## Valley splitting as a Fourier component of the confinement

An electron confined along $z$ in a silicon well can occupy two conduction-band valleys, at $+k_0\hat z$ and $-k_0\hat z$. A potential $U(z)$ whose spectrum reaches wave number $2k_0$ can join them and split their common level. The derivation below gives the splitting and its phase for a general $U(z)$, and then evaluates them for a square well.

### Premises and conventions

1. The crystal has the diamond structure with at most a biaxial strain in the $(001)$ plane. Its conventional cell has length $a$ along $z$ and $b$ in the plane. The other valleys are taken to lie high enough in energy to be left out.
2. Spin-orbit coupling and magnetic fields are absent, so the Hamiltonian $H=H_c+U(z)$ is real. Here $H_c$ is the Hamiltonian of the periodic crystal.
3. The band is nondegenerate at its minima, with $0<k_0<2\pi/a$. The Bloch functions there are $\varphi_\pm=u_\pm(\mathbf r)e^{\pm ik_0z}$. The phases are chosen so that $u_-=u_+^*$, and the cell average of $|u_+|^2$ is 1.
4. The valley states are
$$\Psi_\pm=F(x,y)\,\psi(z)\,u_\pm(\mathbf r)\,e^{\pm ik_0z},$$
with real normalised envelopes $F$ and $\psi$. The Fourier components of $\psi$ lie in $|k|<Q$, where $Q<k_0$ and $Q<2\pi/a-k_0$. Those of $F$ lie so close to zero that no reciprocal-lattice vector with an in-plane part contributes to the matrix elements.
5. The coupling between the valleys is small compared with the distance to the next subband, so it is treated to first order within the pair $\Psi_\pm$.

### The two-valley Hamiltonian

**Orthogonality.** The state $\Psi_+$ contains crystal momenta between $k_0-Q$ and $k_0+Q$, and $\Psi_-$ contains their negatives. A difference between a momentum of the first set and one of the second lies between $2k_0-2Q>0$ and $2k_0+2Q<4\pi/a$. Reciprocal-lattice vectors along $z$ are multiples of $4\pi/a$, so the two sets share no equivalent momentum. Hence
$$\langle\Psi_+|\Psi_-\rangle=0,\qquad \langle\Psi_+|H_c|\Psi_-\rangle=0,$$
the second because $H_c$ conserves crystal momentum.

**Normalisation.** The density $\psi^2$ has Fourier components in $|q|<2Q$. The two bounds on $Q$ add up to $2Q<2\pi/a$, so the nonzero harmonics of $|u_\pm|^2$ do not contribute, and $\langle\Psi_\pm|\Psi_\pm\rangle=1$.

**Diagonal elements.** Since $\Psi_-=\Psi_+^*$ and $H$ is real, $\langle\Psi_-|H|\Psi_-\rangle=\langle\Psi_+|H|\Psi_+\rangle^*$. A diagonal element of a Hermitian operator is real, so both equal one energy $E_0$.

**Off-diagonal element.** What remains is $\Delta=\langle\Psi_+|U|\Psi_-\rangle$. In the basis $(\Psi_+,\Psi_-)$,
$$H_{\rm v}=\begin{pmatrix}E_0&\Delta\\ \Delta^*&E_0\end{pmatrix},\qquad \Delta=|\Delta|e^{i\phi_v}.$$
Its characteristic equation is $(E_0-\lambda)^2=|\Delta|^2$. The eigenvalues and eigenstates are therefore
$$\lambda_\pm=E_0\pm|\Delta|,\qquad \Phi_\pm=\frac{1}{\sqrt2}\left(\Psi_+\pm e^{-i\phi_v}\Psi_-\right),$$
and the valley splitting is
$$E_v=\lambda_+-\lambda_-=2|\Delta|.$$
The valley phase $\phi_v=\arg\Delta$ fixes the relative phase of the two valleys in each eigenstate.

### The Bloch factor

Inserting the states gives
$$\Delta=\int dz\,U(z)\,\psi(z)^2\,e^{-2ik_0z}\,\bar f(z),$$
where $\bar f(z)$ is the average of $u_+^*u_-=(u_+^*)^2$ over an in-plane cell at height $z$. By premise 4, this average replaces the in-plane integral weighted by $F^2$.

A glide operation of the crystal restricts $\bar f$. Let
$$g:(x,y,z)\mapsto(-x+b/4,\;y+b/4,\;z+a/4).$$
Applied twice, $g$ is the lattice translation $(0,b/2,a/2)$. It leaves the wave vector $k_0\hat z$ unchanged, so the nondegenerate function $\varphi_+$ obeys $\varphi_+(g^{-1}\mathbf r)=\mu\,\varphi_+(\mathbf r)$. Bloch's theorem for the double operation gives $\mu^2=e^{-ik_0a/2}$, hence $\mu=\pm e^{-ik_0a/4}$. The plane-wave factor of $\varphi_+$ supplies $e^{-ik_0a/4}$, which leaves
$$u_+(g^{-1}\mathbf r)=\pm u_+(\mathbf r).$$
The sign drops out of $(u_+^*)^2$. The in-plane average is unaffected by the reflection and the in-plane shift, so $\bar f(z-a/4)=\bar f(z)$ and
$$\bar f(z)=\sum_n C_n\,e^{8\pi i n z/a}.$$
In particular, the harmonic $4\pi/a$ is absent.

The model now keeps the term $n=0$; dropping the terms $n\neq0$ is a further premise. Then
$$\boxed{\;E_v=2|\Delta|,\qquad \Delta=C_0\int_{-\infty}^{\infty}U(z)\,|\psi(z)|^2\,e^{-2ik_0z}\,dz\;}$$

The Bloch factor $C_0$ is the cell average of $(u_+^*)^2$. Its modulus cannot exceed the cell average of $|u_+|^2$, so $|C_0|\le1$. Replacing $u_+$ by $e^{i\alpha}u_+$, and $u_-$ by its conjugate, multiplies $C_0$ by $e^{-2i\alpha}$. This freedom is used to make $C_0$ real and nonnegative. With that convention, and for $C_0>0$, $\phi_v$ is the phase of the integral.

### Which part of the confinement matters

A constant added to $U$ leaves $\Delta$ unchanged, because $\psi^2$ has no Fourier component at $2k_0>2Q$. For a well with equal barriers, the zero of energy can therefore be placed at the barrier level, so that $U$ vanishes far away. Define $\tilde U(q)=\int U e^{-iqz}dz$ and $\tilde n(q)=\int\psi^2e^{-iqz}dz$. The convolution theorem gives
$$\Delta=\frac{C_0}{2\pi}\int_{-2Q}^{2Q}\tilde U(2k_0-q)\,\tilde n(q)\,dq.$$
The splitting thus samples the spectrum of the confinement in a window of half-width $2Q$ around $2k_0$, weighted by the spectrum of the electron density.

If the confinement and its envelope are moved together by $d$ while the crystal stays fixed, the substitution $z\to z+d$ in the integral gives
$$\Delta\to e^{-2ik_0d}\,\Delta.$$
The splitting is unchanged and the valley phase shifts by $-2k_0d$.

### Closed form for a square well

Let $U=0$ for $|z|<W/2$ and $U=V_0$ outside, with the same effective mass $m_z$ in both regions. The even ground state of
$$-\frac{\hbar^2}{2m_z}\psi''+U\psi=E\psi$$
is
$$\psi=\begin{cases}A\cos kz,&|z|<W/2\\ B\,e^{-\kappa(|z|-W/2)},&|z|>W/2\end{cases}\qquad E=\frac{\hbar^2k^2}{2m_z},\quad k^2+\kappa^2=\frac{2m_zV_0}{\hbar^2}.$$

**Energy.** Continuity of $\psi$ and $\psi'$ gives $B=A\cos(kW/2)$ and $k\tan(kW/2)=\kappa$. Set $\xi=kW/2$ and $P=W\sqrt{2m_zV_0}/(2\hbar)$. Then $\tan^2\xi=P^2/\xi^2-1$, and for $0<\xi<\pi/2$ this is
$$\cos\xi=\xi/P.$$
The left side falls from 1 to 0 while the right side rises from 0, so there is one root in this interval.

**Normalisation.** The matching condition also gives $\cos^2\xi=k^2/(k^2+\kappa^2)=E/V_0$. Therefore
$$\frac1{A^2}=\frac W2+\frac{\sin\xi\cos\xi}{k}+\frac{\cos^2\xi}{\kappa}
=\frac W2+\frac{\kappa}{k^2+\kappa^2}+\frac{k^2}{\kappa(k^2+\kappa^2)}=\frac W2+\frac1\kappa,$$
and
$$V_0B^2=A^2E=\frac{2E}{W+2/\kappa}.$$

**Fourier integral.** The potential is nonzero in the two barriers, which contribute complex-conjugate terms. With $s=z-W/2$,
$$\frac{\Delta}{C_0}=2V_0B^2\,{\rm Re}\left[e^{ik_0W}\int_0^\infty e^{-2(\kappa-ik_0)s}ds\right]
=V_0B^2\,{\rm Re}\,\frac{e^{ik_0W}}{\kappa-ik_0}.$$
Writing $\kappa-ik_0=\sqrt{\kappa^2+k_0^2}\,e^{-i\theta}$ with $\theta=\arctan(k_0/\kappa)$ yields
$$\Delta=\frac{2C_0E\,\cos(k_0W+\theta)}{(W+2/\kappa)\sqrt{\kappa^2+k_0^2}},\qquad
E_v=\frac{4C_0E\,|\cos(k_0W+\theta)|}{(W+2/\kappa)\sqrt{\kappa^2+k_0^2}}.$$
The cosine expresses the interference of the two interfaces. With the origin at the centre of the well, $\Delta$ is real, so for $\Delta\neq0$ the valley phase is 0 or $\pi$.

### Illustration: a strained silicon well

Take a strained Si well of width 10 nm between Si$_{1-x}$Ge$_x$ barriers with $x$ = 0.3. Each barrier is modelled as a uniform potential step. The assumed parameters are $V_0$ = 150 meV, $m_z$ = 0.9 $m_e$, $k_0$ = 9.8 nm$^{-1}$ and $C_0$ = 0.3. The results are those of this model:

| Quantity | Value |
|---|---|
| $\xi$ | 1.419 |
| $\kappa$ | 1.86 nm$^{-1}$ |
| $E$ | 3.41 meV |
| $\cos(k_0W+\theta)$ | 0.410 |
| $E_v$ | 0.0152 meV |

Here $\Delta$ is positive, so the valley phase is 0 and the lower state is $(\Psi_+-\Psi_-)/\sqrt2$. With the other parameters held fixed, the bound $C_0\le1$ limits the splitting to 0.0507 meV.

Two premises can be checked within the model. First, the lowest odd state obeys $-\cot\xi=\sqrt{P^2-\xi^2}/\xi$, hence $\sin\xi=\xi/P$ with $\pi/2<\xi<\pi$. It lies 10.2 meV above the ground state, and $E_v$ is a fraction 0.0015 of this distance. Second, the square-well envelope was used without cutting its Fourier components at $Q$. Moving the zero of energy by $E$ then changes $\Delta$ by a fraction 2.4 × 10⁻⁴ of its value, whereas the cut envelope would give no change.

Widening the well by 0.1 nm, with all assumed parameters kept, changes the interference factor to 0.986 and raises the splitting to 0.0356 meV. The ground-state energy falls to 3.35 meV in the same step, and the prefactor of $|\cos(k_0W+\theta)|$ in $E_v$ falls as well, so the rise in splitting comes from the interference factor $|\cos(k_0W+\theta)|$.

The two valley levels lie farther apart in the widened well than at the initial width, as the plot of their energies relative to $E_0$ against $W$ shows for fixed $V_0$ = 150 meV, $m_z$ = 0.9 $m_e$, $k_0$ = 9.8 nm$^{-1}$ and $C_0$ = 0.3. The vertical distance between the curves is $E_v$. It vanishes where they cross, and there the lower state changes from one combination of $\Psi_+$ and $\Psi_-$ to the other.

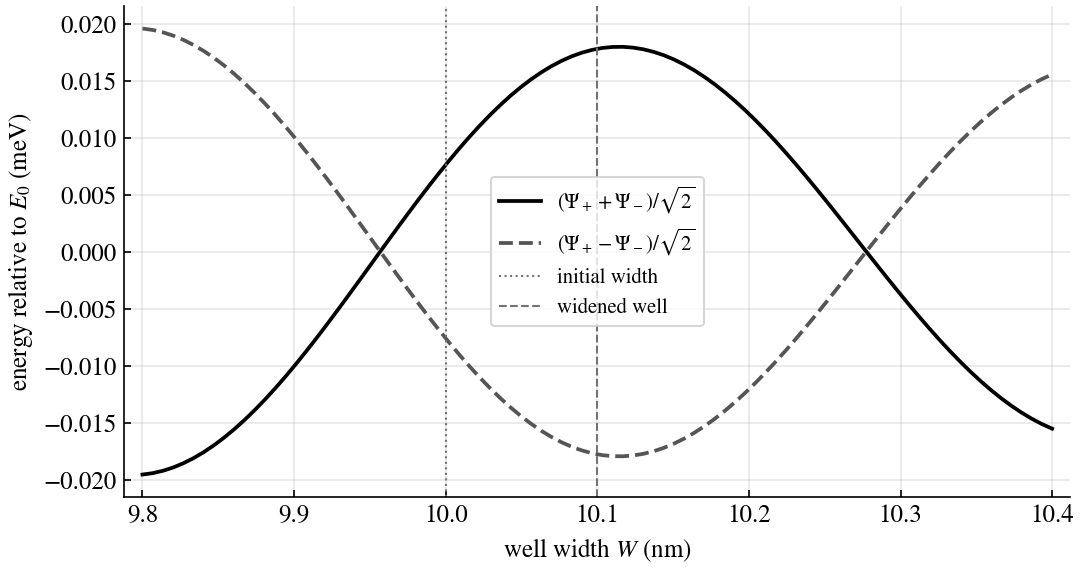

